Self-interaction of local spin density exchange in hydrogen: a wrong attempt and its repair

An electron does not repel itself, so for a one-electron density the exchange energy has to cancel the Hartree energy. The amount by which an approximate exchange functional misses this cancellation is its self-interaction error. The first calculation of this error below is wrong: it loses a factor 2^(1/3) that comes from spin scaling.

Premises and reference values

We use Hartree atomic units, with energies in hartree and lengths in bohr. A nonrelativistic electron of spin up occupies the 1s orbital φ = (Z³/π)^(1/2) exp(−Zr) of a fixed point nucleus of charge Z. The spin densities are

n↑ = n = (Z³/π) exp(−2Zr),  n↓ = 0.  (1)

Every functional is evaluated on this orbital, without self-consistent relaxation, and correlation is left out. The kinetic and electron–nucleus energies add to −Z²/2.

For a determinant of orbitals φᵢσ with spin σ = ↑ or ↓, define the density matrices γσ(r, r′) = Σᵢ φᵢσ(r) φᵢσ*(r′). The Fock exchange energy is

Ex(Fock) = −(1/2) Σσ ∫∫ |γσ(r, r′)|² / |r − r′| d³r d³r′.  (2)

For one electron, |γ↑|² = n(r)n(r′) and γ↓ = 0. Equation (2) is then minus the Hartree energy U, which is the required cancellation.

Summing the potentials of the spherical shells of the density (1) gives the Hartree potential

vH(r) = (4π/r) ∫₀^r s² n(s) ds + 4π ∫ᵣ^∞ s n(s) ds = [1 − (1 + Zr) exp(−2Zr)]/r.  (3)

It follows that

U = (1/2) ∫ n vH d³r = 2Z (1/4 − 1/16 − 1/32) = 5Z/16,  (4)

so Ex(Fock) = −5Z/16 = −0.3125 Z. For an approximate exchange energy Ex we define the self-interaction error as Δ = U + Ex and the relative error as Δ/U.

The wrong attempt

Start from the local exchange formula written in terms of the total density,

E₀[n] = −(3/4)(3/π)^(1/3) ∫ n^(4/3) d³r.  (5)

With ∫₀^∞ r² exp(−br) dr = 2/b³ and b = 8Z/3, the integral for the 1s density is

∫ n^(4/3) d³r = 4π (Z³/π)^(4/3) · 2 (3/(8Z))³ = (27/64) π^(−1/3) Z.  (6)

Now identify the exchange energy of the atom in the local spin density approximation (LSDA) with (5):

Ex(LSDA) = E₀[n].  (W1, wrong)

Inserting (6) gives

Ex(LSDA) = −(81/256) 3^(1/3) π^(−2/3) Z = −0.2127 Z.  (W2, wrong)

The attempt concludes, wrongly, that Δ = 0.0998 Z and that local exchange leaves 31.9 percent of the Hartree energy uncancelled.

The symptom

Disagreement with −5Z/16 does not by itself reveal a slip, because the LSDA is an approximation. The proportionality to Z does not test the prefactor either, since (6) supplies it whatever constant stands in front.

A test of the spin dependence does reveal it. Put a second electron, with spin down, into the same orbital φ, keeping Z and the orbital fixed. Equation (2) has no term that couples opposite spins, and its two spin terms are now equal. The exchange energy therefore doubles, to −5Z/8. The LSDA must double as well: it is defined by applying (2) to a uniform gas with the local spin densities, so it too is a sum of one term for each spin.

The rule (W1) fails this test. Doubling the density gives

E₀[2n]/E₀[n] = 2^(4/3) = 2.52,

instead of 2. The rule recovers 68.1 percent of the Fock exchange energy for one electron, but 85.8 percent for two electrons, each of which has the same spin density as the single one. It has produced an exchange attraction between opposite spins, which (2) does not contain. The excess ratio, 2^(4/3)/2 = 2^(1/3), is the missing factor.

The faulty line

The fault is in (W1). Equation (5) belongs to an unpolarised gas, with n↑ = n↓ = n/2, as the derivation below confirms. Applying it to the density (1) treats the atom as half an electron of each spin, whereas the atom has one electron of spin up and none of spin down. The integral (6) is correct and can be kept.

The mended derivation

Consider one spin component of a uniform gas, with plane waves filling a sphere of radius k in wavevector space. Its density is nσ = k³/(6π²). Integrating the plane waves over the sphere gives, at separation s,

γσ(s) = 3nσ j₁(ks)/(ks),

where j₁(y) = (sin y − y cos y)/y². By (2), the exchange energy per unit volume of this component is

eσ = −(1/2) ∫₀^∞ 4πs γσ(s)² ds = −(18π nσ²/k²) ∫₀^∞ [j₁(y)²/y] dy.

With j₀(y) = (sin y)/y, differentiation shows that d(j₀² + j₁²)/dy = −4j₁²/y. The sum j₀² + j₁² falls from 1 at the origin to 0 at infinity, so the last integral equals 1/4. Eliminating k gives

eσ = −(3/(4π)) k nσ = −(3/4)(6/π)^(1/3) nσ^(4/3).

Using this energy density at each point and adding the spins defines the functional

Ex(LSDA) = −(3/4)(6/π)^(1/3) ∫ (n↑^(4/3) + n↓^(4/3)) d³r.  (7)

Setting n↑ = n↓ = n/2 recovers (5). For general spin densities, comparison of (5) and (7) gives the spin-scaling relation

Ex(LSDA) = (1/2) E₀[2n↑] + (1/2) E₀[2n↓].  (8)

For the density (1), the line that replaces (W1) is therefore

Ex(LSDA) = (1/2) E₀[2n] = 2^(1/3) E₀[n].

The two-electron state has energy E₀[2n], which is now twice the one-electron value, so the symptom has gone. Inserting (6) gives the correct result,

Ex(LSDA) = −(81/256) 6^(1/3) π^(−2/3) Z = −0.2680 Z.  (9)

The self-interaction error is Δ = 0.0445 Z. It is positive, so part of the self-repulsion survives. Since both (4) and (9) are proportional to Z, the relative error is independent of the nuclear charge:

Δ/U = 1 − (81/80) 6^(1/3) π^(−2/3),  (10)

which is 14.2 percent.

The exchange potential of the occupied spin is the functional derivative of (7) with respect to n↑:

vx(r) = −(6n↑/π)^(1/3) = −(6/π²)^(1/3) Z exp(−2Zr/3).  (11)

The Fock energy equals −U for every one-electron density of a single spin. Its potential, with the additive constant chosen to vanish at infinity, is thus −vH. By (3), this equals −Z at the nucleus and approaches −1/r at large r. The local potential (11) decays exponentially and cannot cancel the 1/r tail of vH.

The size of the error in hydrogen

For Z = 1, the total energy on the fixed orbital is E = −1/2 + Δ. In the table, energies and potentials are in hartree.

Quantity | Wrong attempt | Correct LSDA | Fock
Ex | −0.2127 | −0.2680 | −0.3125
Δ | 0.0998 | 0.0445 | 0
Δ/U in percent | 31.9 | 14.2 | 0
E | −0.4002 | −0.4555 | −1/2
vx at the nucleus | −0.672 | −0.847 | −1

The slip multiplies the LSDA exchange energy by 2^(−1/3), making its magnitude 20.6 percent too small. It raises the energy of the atom by 0.0553 hartree, or 1.50 eV. This is more than the true self-interaction error of the functional, 1.21 eV. The wrong attempt reports the sum of the two, 2.71 eV, and so overstates the error by a factor of 2.24.

The slip also multiplies the potential (11) by 2^(−1/3), but leaves its decay constant unchanged. With the correct coefficient, the Kohn–Sham potential built from the hydrogen 1s density is

−1/r + vH + vx = −(1 + 1/r) exp(−2r) − (6/π²)^(1/3) exp(−2r/3),

whereas Fock exchange gives −1/r. Restoring the factor 2^(1/3) thus lowers the relative energy error from 31.9 to 14.2 percent. The remaining error and the missing Coulomb tail belong to the local functional itself.

How much of the gap to the Fock potential does the factor 2^(1/3) close? The plot shows the exchange potential against r on the fixed 1s orbital with Z = 1: at the nucleus, the repair lowers it from −0.672 to −0.847 hartree, about halfway to the Fock value of −1. Far from the nucleus the repair hardly helps, since both local potentials vanish exponentially while the Fock potential −vH approaches −1/r.

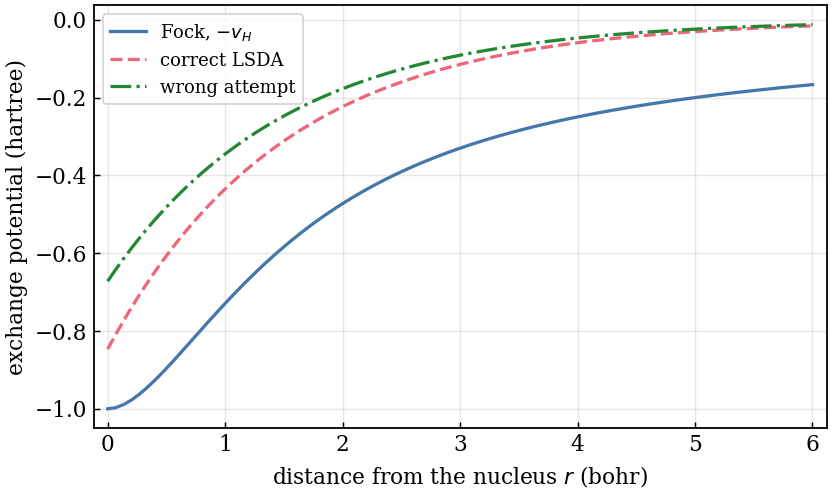

